Two-oscillator closed form of C₃: working notes for a molecule on a metal

1. Setup and claim

I want the coefficient in E(z) = −C₃/z³ for a molecule at height z above a surface, with one resonance on each side. The setting is of the H₂-on-aluminium type: a small molecule over a metal, with the surface resonance at the surface plasmon frequency ωs. I model the molecule as an isotropic point dipole and the metal as a free-electron half-space filling z < 0.

Conventions. I use Gaussian electrostatics, so charge²/length is an energy and α is a polarisability volume (the SI polarisability divided by 4πε₀). Fields are nonretarded and the whole system is in its ground state. On the imaginary frequency axis

α(iξ) = α₀/(1 + ξ²/ω₀²),  g(iξ) = g₀/(1 + ξ²/ωs²).  (1)

On the real axis ξ² becomes −ω². The surface response g is defined by reflection: a potential component exp(ik·R + kz) arriving from above returns as −g exp(ik·R − kz). Here R is the in-plane position and k = |k|. A charge q at (R′, z′) therefore has the reflected potential

φ(R, z) = −q g ∫ d²k/(2π)² (2π/k) exp[ik·(R − R′)] exp[−k(z + z′)].  (2)

For a local dielectric half-space, continuity of φ and of ε ∂φ/∂z at z = 0 gives 1 + g = ε(1 − g), so g = (ε − 1)/(ε + 1). The free-electron metal has ε(iξ) = 1 + ωp²/ξ², with ωp its bulk plasma frequency. Substitution gives g(iξ) = 1/(1 + 2ξ²/ωp²). This is form (1) with g₀ = 1 and ωs = ωp/√2. I keep g₀ general in the algebra.

Claim:

C₃ = ħ α₀ g₀ ω₀ ωs / [8(ω₀ + ωs)].  (3)

2. Route A: zero-point energy of the coupled modes

Step A1, the reflected field. Since g does not depend on k, the integral in (2) is the potential of an image charge:

φ = −q g/D,  D = √[(x − x′)² + (y − y′)² + (z + z′)²].

For a dipole p I replace q by p·∇′ acting on 1/D. The reflected field is then

E_i = g Σ_j p_j ∂_i ∂′_j (1/D).

I take the derivatives first and then put the field point on the dipole. The mixed terms vanish and the diagonal ones give

E_i = c_i g p_i/z³,  c_x = c_y = 1/8,  c_z = 1/4,  Σ c_i = 1/2.  (4)

Step A2, the frequencies. A free oscillation of the coupled system with p_i ≠ 0 needs p_i = α(ω)E_i, that is

1 − c_i α(ω) g(ω)/z³ = 0.

With λ_i = c_i α₀ g₀/z³ this becomes

(ω₀² − ω²)(ωs² − ω²) = λ_i ω₀² ωs².  (5)

The two roots in ω² have sum ω₀² + ωs² and product ω₀²ωs²(1 − λ_i). The discriminant is (ω₀² − ωs²)² + 4λ_i ω₀²ωs². For 0 < λ_i < 1 both roots are therefore real and positive. I call the frequencies Ω_i+ and Ω_i−. As z → ∞ the pair returns to ω₀ and ωs.

The surface has many modes, all at ωs because g does not depend on k. Each dipole component couples to one linear combination of them. The overlap of the combinations belonging to i and j is proportional to the (i, j) element of the reflected-field tensor, which is zero for i ≠ j. So three orthogonal combinations take part, and the rest stay at ωs. The interaction energy is the change in zero-point energy:

E = (ħ/2) Σ_i (Ω_i+ + Ω_i− − ω₀ − ωs).  (6)

Step A3, to the imaginary axis. For a, b > 0,

∫₀^∞ ln[(ξ² + a²)/(ξ² + b²)] dξ = π(a − b).  (7)

To see this I differentiate with respect to a: the left side gives ∫₀^∞ 2a/(ξ² + a²) dξ = π, and both sides vanish at a = b. Factoring (5) at ω = iξ gives

1 − c_i α(iξ)g(iξ)/z³ = (ξ² + Ω_i+²)(ξ² + Ω_i−²)/[(ξ² + ω₀²)(ξ² + ωs²)].

I take the logarithm, integrate, and use (7) twice. Equation (6) becomes

E = (ħ/2π) Σ_i ∫₀^∞ ln[1 − c_i α(iξ)g(iξ)/z³] dξ.  (8)

Step A4, large z. The subtracted term in the logarithm lies between 0 and λ_i, and λ_i falls as 1/z³. With ln(1 − u) = −u + O(u²) and Σ c_i = 1/2,

E = −(ħ/4πz³) ∫₀^∞ α(iξ)g(iξ) dξ + O(z⁻⁶),

C₃ = (ħ/4π) ∫₀^∞ α(iξ)g(iξ) dξ.  (9)

Step A5, the integral. For ω₀ ≠ ωs I split the product:

1/[(ξ² + ω₀²)(ξ² + ωs²)] = [1/(ξ² + ωs²) − 1/(ξ² + ω₀²)]/(ω₀² − ωs²).

Each piece integrates to π/2 over its frequency, so the integral of the product is

(π/2)(1/ωs − 1/ω₀)/(ω₀² − ωs²) = π/[2ω₀ωs(ω₀ + ωs)].

Multiplying by α₀g₀ω₀²ωs² gives

∫₀^∞ α(iξ)g(iξ) dξ = π α₀ g₀ ω₀ ωs/[2(ω₀ + ωs)].

The case ω₀ = ωs follows by continuity. The prefactor ħ/4π then turns this into (3).

3. Route B: virtual exchange of surface quanta

Here I stay with real excitation energies and sum over in-plane wavevectors. There is no image dipole, no secular equation and no frequency integral.

Step B1, quantised surface modes. I describe the surface by oscillators Q with Hamiltonian (P² + ωs²Q²)/2, one for each standing wave u(R) = √(2/S) cos k·R or √(2/S) sin k·R. S is the surface area, and k runs over half the plane. Their potential outside is

φ(R, z) = Σ A_k u(R) exp(−kz) Q.

The strength A_k follows from the response. A source of charge amplitude q and frequency ω at (R′, z′) drives each mode to

Q = −q A_k u(R′) exp(−kz′)/(ωs² − ω²).

Inserting this into φ, I combine each cosine with its sine and let S grow, so that the sum becomes an integral over the full k plane:

φ = −q ∫ d²k/(2π)² [A_k²/(ωs² − ω²)] exp[ik·(R − R′)] exp[−k(z + z′)].

Comparison with (2), where g(ω) = g₀ωs²/(ωs² − ω²), gives

A_k² = 2π g₀ ωs²/k.  (10)

Step B2, matrix elements. The molecule has three degenerate excitations at ħω₀, one per direction, each with dipole matrix element d. Second-order perturbation by a static field gives α₀ = 2d²/(ħω₀), so d² = ħω₀α₀/2. A surface oscillator of unit mass has |⟨1|Q|0⟩|² = ħ/(2ωs).

Step B3, second-order energy. The coupling is V = −p·E = Σ_i p_i ∂_iφ. Its ground-state average vanishes, since ⟨p_i⟩ = 0 and ⟨Q⟩ = 0. Acting on the ground state, V creates one molecular excitation and one surface quantum, at a cost of ħ(ω₀ + ωs). Different directions i lead to different intermediate states, so I add squares:

E = −[d²/(ħ(ω₀ + ωs))] [ħ/(2ωs)] Σ_modes A_k² |∇(u exp(−kz))|².  (11)

Step B4, the mode sum. For a cosine and sine pair, the in-plane derivatives contribute (2/S)k² exp(−2kz), and the normal derivative contributes the same. Spread over the full k plane, this is (2/S)k² exp(−2kz) for each k. With (10),

Σ_modes A_k² |∇(u exp(−kz))|² = ∫ d²k/(2π)² (2πg₀ωs²/k) 2k² exp(−2kz)
= 2g₀ωs² ∫₀^∞ k² exp(−2kz) dk
= g₀ωs²/(2z³).  (12)

The last line uses ∫₀^∞ k² exp(−2kz) dk = 1/(4z³). Inserting (12) and d² into (11),

E = −[ω₀α₀/(2(ω₀ + ωs))] [ħ/(2ωs)] [g₀ωs²/(2z³)] = −ħα₀g₀ω₀ωs/[8(ω₀ + ωs)z³].

This is (3) again.

The limit ωs → ∞ at fixed g₀ gives C₃ → ħα₀g₀ω₀/8. Since ⟨p²⟩ = 3d² = 3ħω₀α₀/2, this equals g₀⟨p²⟩/12, the energy coefficient of a fluctuating dipole with an instantaneous image. A finite ωs multiplies it by ωs/(ω₀ + ωs).

4. What each route assumes

Both routes use these premises:
– zero propagation time for the field, also when I let z grow;
– a point dipole with isotropic α, outside a sharp, flat surface;
– a surface response independent of k;
– one undamped resonance on each side, and the ground state.

Route A also assumes that the molecular dipole is a harmonic oscillator, because (6) counts zero-point energies of linear modes. It needs λ_i < 1 for real frequencies. Equations (6) and (8) hold at every order in λ_i within this model; the expansion enters at A4.

Route B assumes weak coupling from the start and stops at second order. I describe the surface as a set of harmonic oscillators; the molecule need not be harmonic. What B2 and B3 use is that all dipole strength from the ground state sits at the single energy ħω₀, equally in three directions. States higher up the molecular ladder do not enter (11).

5. Numbers for the model

I take assumed values α₀ = 0.8 Å³, ħω₀ = 14 eV and ħωs = 10 eV, with g₀ = 1 from the free-electron half-space. The results belong to this model and are not measured properties of H₂ or aluminium. Equation (3) gives

C₃ = 0.583 eV Å³.

The factor ωs/(ω₀ + ωs) is 0.417: this fraction of the instantaneous-image value survives the finite plasmon frequency.

The plot below shows C₃ from (3) against ħωs, with α₀ = 0.8 Å³, ħω₀ = 14 eV and g₀ = 1 held fixed. The curve rises ever more slowly towards the instantaneous-image value of 1.40 eV Å³, and at the model's ħωs = 10 eV it is still below half of it.

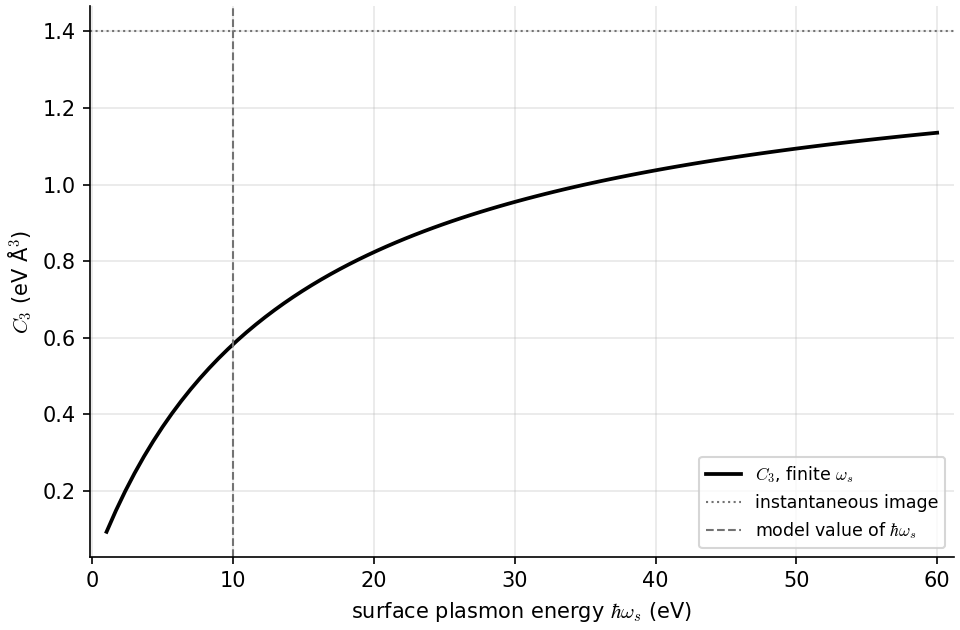

At z = 5 Å the leading term gives E = −4.67 meV. I can compare it with the full mode sum (6), because the sum and product of the roots of (5) give

Ω_i+ + Ω_i− = √[ω₀² + ωs² + 2ω₀ωs√(1 − λ_i)].

The full sum is deeper than −C₃/z³ by a relative amount 3.7 × 10⁻⁴. Its first-order expansion in λ_i, −ω₀ωsλ_i/[2(ω₀ + ωs)], reproduces (3) once more after summing over i.

For the sensitivity I differentiate the logarithm of (3):

∂ln C₃/∂ln ωs = ω₀/(ω₀ + ωs) = 0.583,
∂ln C₃/∂ln ω₀ = ωs/(ω₀ + ωs) = 0.417.

The two weights add to 1, and the lower of the two frequencies carries the larger weight. In this model that is the surface plasmon.